Minimum voter reliability for useful triple modular redundancy

Student: We build a logic block in high-temperature SiC electronics three times and let one voter take the majority. The voter has a limited life too. How poor may it be before the tripled block stops beating a single one?

Lecturer: Call the voter's reliability R_v. If R_v > 8/9, there are modules for which the tripled block is better than one module. If R_v ≤ 8/9, there are none. The module reliability that demands least of the voter is R = 3/4. I will derive this twice, but first we need the premises.

Student: Starting with "reliability", please.

Lecturer: It is the probability that an item delivers the correct bit at the end of a stated mission. The premises are these:

(a) Each of the three modules works with the same probability R, where 0 < R ≤ 1, and they fail independently. A failed module delivers the wrong bit.
(b) The voter works with probability R_v, independently of the modules. A working voter passes on the majority of its three inputs. A failed voter gives a wrong output whatever its inputs are.
(c) The rival is one such module wired straight to the output, with no voter. "Better" means strictly more reliable.

By (b) the voter is in series with the majority. The tripled block works if the voter works and at least two modules work. With M for the probability that at least two modules work, its reliability is

S = R_v M.

Student: I would have asked for a voter better than the module, R_v > R, and left it there.

Lecturer: That condition is necessary: M is at most 1, so S > R forces R_v > R. It is not sufficient. Keep a voter with R_v = 0.85 in mind, next to modules with R = 3/4. We will test it as soon as we have M.

FIRST ROUTE: COUNT THE STATES, THEN MAXIMISE THE GAIN

Lecturer: Three modules have eight joint states. In one of them all three work, with probability R³. In three of them exactly two work, each with probability R²(1 − R). The other four states have fewer than two working modules. So

M = R³ + 3R²(1 − R) = 3R² − 2R³.

Student: Then my voter gives S = 0.85 × 27/32 = 0.717, because M = 27/16 − 27/32 = 27/32 at R = 3/4. That is below 3/4. The voter beats the module, and the block still loses.

Lecturer: Yes. Now take a general R. The block is better if

R_v (3R² − 2R³) > R.

Since R is positive, we may divide by it:

R_v G(R) > 1, with G(R) = M/R = 3R − 2R².

G is the factor by which a perfect voter would multiply the reliability of one module. For a given R, the voter must satisfy R_v > 1/G(R) wherever G is positive, and G = R(3 − 2R) is positive on the whole range 0 < R ≤ 1.

Student: So the voter's easiest case is the largest G.

Lecturer: And we find it by differentiation:

G′(R) = 3 − 4R, G″(R) = −4.

The derivative vanishes at R = 3/4. The second derivative is negative everywhere, so this is the highest point on the whole range. Its height is

G(3/4) = 9/4 − 9/8 = 9/8.

Now both directions of the claim follow. Suppose some R makes the block better. Then 1 < R_v G(R) ≤ (9/8) R_v, hence R_v > 8/9. Conversely, suppose R_v > 8/9. Choose R = 3/4. Then R_v G = (9/8) R_v > 1, and the block is better.

Student: What about R_v = 8/9 itself?

Lecturer: Then R_v G(R) ≤ 1 for every R, with equality at R = 3/4. The best you can get is a tie, so the inequality in the result is strict.

Student: I don't like the 3/4. If I buy better modules, the voter should have an easier task. You say it gets harder.

Lecturer: Above 3/4 it does, because there the rival improves by a larger factor than the majority does. Take R = 0.95. Then 1/G(R) = 0.957, and the voter must exceed that, not 8/9. At R = 1 we have G = 1, and the requirement R_v > 1 cannot be met: a perfect module leaves redundancy nothing to correct.

Student: And for poor modules?

Lecturer: At R = 1/2 we have G = 3/2 − 1/2 = 1, again an impossible demand. Below 1/2, G is smaller than 1, so majority voting makes matters worse even with a perfect voter.

Student: Then a voter above 8/9 does not settle the matter. I also need R in some window.

Lecturer: Write R_v G > 1 as 2R² − 3R + 1/R_v < 0. The quadratic is negative between its roots, so for R_v > 8/9 the useful modules satisfy

R₋ < R < R₊, with R± = [3 ± √(9 − 8/R_v)]/4.

For a perfect voter the window runs from 1/2 to 1. As R_v falls, the square root shrinks and both edges move towards 3/4. They meet there at R_v = 8/9, where the root vanishes.

Module reliability R runs from 1/2 to 1 along the horizontal axis, and the curve shows the voter reliability 1/G(R) at which the tripled block only ties with one module. Above the curve the block is better. At a given height R_v, the window is the stretch between the two branches, and it closes at the lowest point, where R = 3/4 and R_v = 8/9.

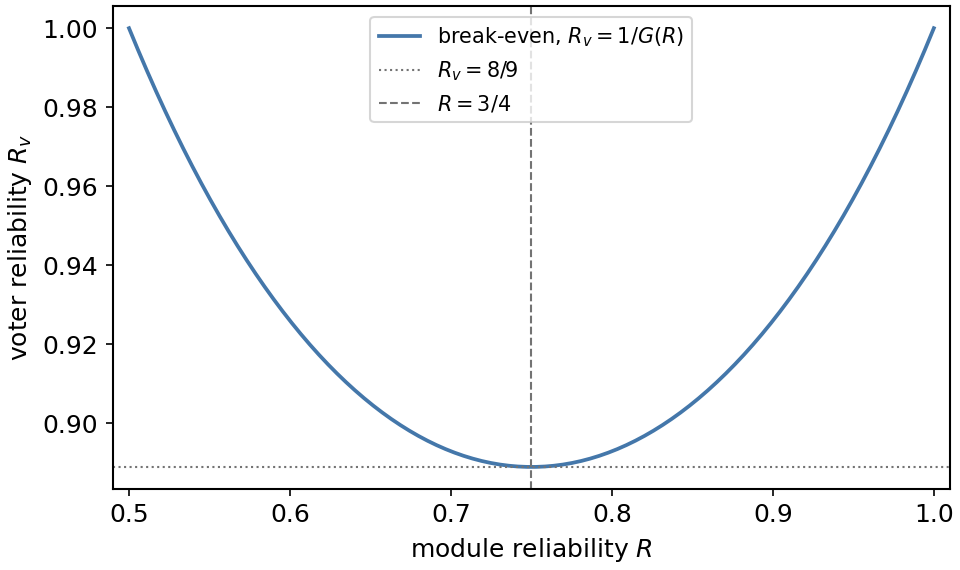

Student: One more objection. You maximised the ratio M/R. I care about the reliability I gain, which is the difference M − R. Its maximum is somewhere else.

Lecturer: It is. Setting the derivative of 3R² − 2R³ − R to zero gives 6R² − 6R + 1 = 0. The root at which the difference has its maximum is R = (3 + √3)/6 = 0.789. But that answers another question: where a perfect voter adds the most. We ask how small R_v can be while R_v M − R stays positive. That sign is the sign of R_v − R/M, so the ratio decides. At R = 0.789 the voter would need R_v > 0.8913, which is more than 8/9 = 0.8889.

SECOND ROUTE: COMPARE WITH ONE MODULE, CASE BY CASE

Student: Could you do it without the polynomial and without calculus? I would like to see where the gain comes from.

Lecturer: Name the modules A, B and C, and let A be the rival as well: imagine reading A's output directly while the voter reads all three. Suppose for now that the voter works. When does the majority differ from A?

Student: If B and C disagree with each other, one of them sides with A, so the majority is A's bit.

Lecturer: And if B and C agree with each other, the majority is their common bit. It differs from A's bit when both are against A. That leaves two kinds of event:

Rescue: A fails, B and C work. Probability (1 − R)R².
Spoiling: A works, B and C fail. Probability R(1 − R)².

In every other state the majority is right if and only if A is right. So

M = R + (1 − R)R² − R(1 − R)².

Take out the common factor R(1 − R). What remains in the bracket is R − (1 − R) = 2R − 1:

M = R [1 + (1 − R)(2R − 1)].

Student: So the net gain is a product. One factor says that A must have room to fail, and the other says that B and C must be right more often than wrong.

Lecturer: And the two pull in opposite directions. Now put the voter back. The condition R_v M > R becomes, after division by R,

R_v [1 + (1 − R)(2R − 1)] > 1.

For R_v = 0 it fails. For R_v > 0, divide by R_v and subtract 1:

(1 − R)(2R − 1) > (1 − R_v)/R_v.

On the right stand the odds that the voter fails, meaning its failure probability divided by its success probability. On the left stands the net gain from voting, relative to R.

Student: And how large can the left side be, without a derivative?

Lecturer: Set u = 2(1 − R) and v = 2R − 1. Their sum is u + v = 1, whatever R is. For any two numbers,

4uv = (u + v)² − (u − v)².

Here u − v = 3 − 4R, so uv = [1 − (3 − 4R)²]/4. The left side is uv/2:

(1 − R)(2R − 1) = 1/8 − (3 − 4R)²/8.

A square is never negative, so the left side is at most 1/8, and it reaches 1/8 when R = 3/4. The voter's failure odds must therefore stay below 1/8:

(1 − R_v)/R_v < 1/8, so 8 − 8R_v < R_v, so R_v > 8/9.

If this holds, modules with R = 3/4 satisfy the condition, so it is sufficient for a useful choice to exist.

Student: Let me check the tie with fractions. R = 3/4 and R_v = 8/9. Rescue has probability (1/4)(9/16) = 9/64. Spoiling has (3/4)(1/16) = 3/64. The net gain is 6/64 = 3/32, so M = 3/4 + 3/32 = 27/32. The voter multiplies this by 8/9, which gives 3/4. It takes back what the voting had gained.

Lecturer: So at that point the voter fails in one of nine cases on average, and this cancels the whole benefit of two extra modules.

WHAT EACH ROUTE ASSUMES

Student: Both routes end at the same number, but I suspect they start from the same assumptions.

Lecturer: They share premises (a) to (c). They use them at different places.

The first route needs equal reliabilities and independence at its first step, when it gives the eight states their weights. After that it treats R as a continuous variable, differentiates G, and uses the negative second derivative to turn a stationary point into the highest one.

The second route begins with a statement of logic. For any joint distribution of failures,

P(majority right) = P(A right) + P(rescue) − P(spoiling).

No independence is needed there. It enters one step later, with equal reliabilities, when the two events receive the probabilities (1 − R)R² and R(1 − R)². The maximum then comes from completing a square, so this route uses no derivative.

In both routes, the necessary half of the result covers every R. The sufficient half needs the freedom to choose R inside the window.

Student: My three modules share a supply line. There goes your independence.

Lecturer: Let us see how much goes. Suppose the shared part works with probability K, and its failure brings down the tripled block and the single module alike. Let r and R_v now be the reliabilities of a module and of the voter given that the shared part works, and keep independence under that condition. The single module has reliability Kr. The tripled block has K R_v (3r² − 2r³). The factor K cancels from the comparison, and R_v > 8/9 stands. The least demanding case is r = 3/4, so the total module reliability there is K times 3/4.

Student: And if the dependence is of some other kind?

Lecturer: Then 8/9 can fail as a limit. Let N be the number of working modules. Its mean is 3R, independent or not. Since N is at least 2 whenever the majority is right, 3R ≥ 2M, so R/M ≥ 2/3. The bound is reached if exactly one module fails in every mission, each with probability 1/3: then R = 2/3 and M = 1. With arbitrary dependence among the modules, but a voter still independent of them, the voter limit therefore drops to 2/3. The step from 2/3 up to 8/9 is the work of independence among the modules.

Student: What if the modules are not equally good?

Lecturer: Let their reliabilities be a, b and d, still with independent failures. Counting states gives

M = ab + ad + bd − 2abd.

The derivative with respect to b is a(1 − d) + d(1 − a), which is not negative. By symmetry the same holds for a and d. Raise all three to the value R of the best module, and M does not fall, so M ≤ 3R² − 2R³. To beat the best of the three modules, the voter must again exceed 8/9.

Student: Last attack. A dead voter may be stuck at one bit, and that bit may happen to be right.

Lecturer: Then premise (b) is broken. Let a failed voter be right with probability q, independently of the modules. The block's reliability becomes R_v M + q(1 − R_v). Take q = 1/2, R_v = 0 and R = 1/4: the dead voter scores 1/2 and beats the module. No positive lower limit on R_v is left. The 8/9 belongs to a voter whose failure counts as a failure of the block.

THE LIMIT AS A LIFETIME OF THE SiC VOTER

Student: My voter has a life, not a fixed reliability. How do I use 8/9?

Lecturer: With a model of that life. Take constant failure rates, an assumed mean life τ_v = 8 × 10⁷ s for the voter and an assumed mean life τ = 2 × 10⁷ s for each module, both at a temperature T₀ = 750 K. These are parameters of a model circuit, and so are all results from them. For a mission of length t,

R_v = exp(−t/τ_v), R = exp(−t/τ).

The condition R_v > 8/9 becomes

t < τ_v ln(9/8) = 9.42 × 10⁶ s.

Beyond this time the voter spoils the scheme for modules of any quality.

Student: Try a mission of 4 × 10⁶ s.

Lecturer: The voter has R_v = 0.951 and the module R = 0.819. The window for this voter runs from 0.558 to 0.942, and the module lies inside it. The tripled block reaches S = 0.869, which is better than the single module.

Student: And 1.2 × 10⁷ s?

Lecturer: Now R_v = 0.861, below 8/9, so the verdict is known before we look at the modules. The numbers agree: R = 0.549 and S = 0.493.

Student: Somewhere in between the advantage ends. Is that at τ_v ln(9/8)?

Lecturer: Earlier, because these modules do not have R = 3/4 at that moment. Set x = t/τ and ρ = τ/τ_v. Take the logarithm of R_v G > 1:

f(x) = ln(3 − 2e^(−x)) − (1 + ρ)x > 0.

The function starts at f(0) = 0, and its slope is

f′(x) = 2/(3e^x − 2) − 1 − ρ.

The slope falls steadily from its initial value 1 − ρ. In our model ρ = 1/4, so f first rises. For large x the linear term takes it to minus infinity. With a falling slope it crosses zero once after the start, at x = 0.414. The block is better from the start of operation until t = 8.28 × 10⁶ s, which is indeed before the limit of 9.42 × 10⁶ s.

Student: But at the start R is close to 1, where you said the voter needs to be almost perfect.

Lecturer: It is: R_v also starts at 1. What matters there is which of the two falls faster, and the initial slope 1 − ρ says so. If ρ ≥ 1, so that the voter's mean life is no longer than a module's, f falls from the start and the block is at no time better.

Student: Then the last question is heat. How hot may the voter run for the mission of 4 × 10⁶ s?

Lecturer: Add an Arrhenius law for the voter's mean life, with an assumed activation energy E_a = 1 eV:

τ_v(T) = τ_v exp[(E_a/k_B)(1/T − 1/T₀)].

Insert this into t < τ_v(T) ln(9/8), take the logarithm and solve for T. The voter must stay below T_max, where

1/T_max = 1/T₀ + (k_B/E_a) ln[t/(τ_v ln(9/8))].

In the bracket, τ_v is the value at T₀. For this mission t is shorter than τ_v ln(9/8), so the logarithm is negative and T_max lies above T₀. The model gives T_max = 794 K.

Student: So below that temperature tripling pays?

Lecturer: Below it, tripling can pay. It does pay if the module's reliability at the end of the mission, taken at its own temperature, lies between R₋ and R₊ for the voter you then have. At T_max and above, no module reliability can make up for the voter.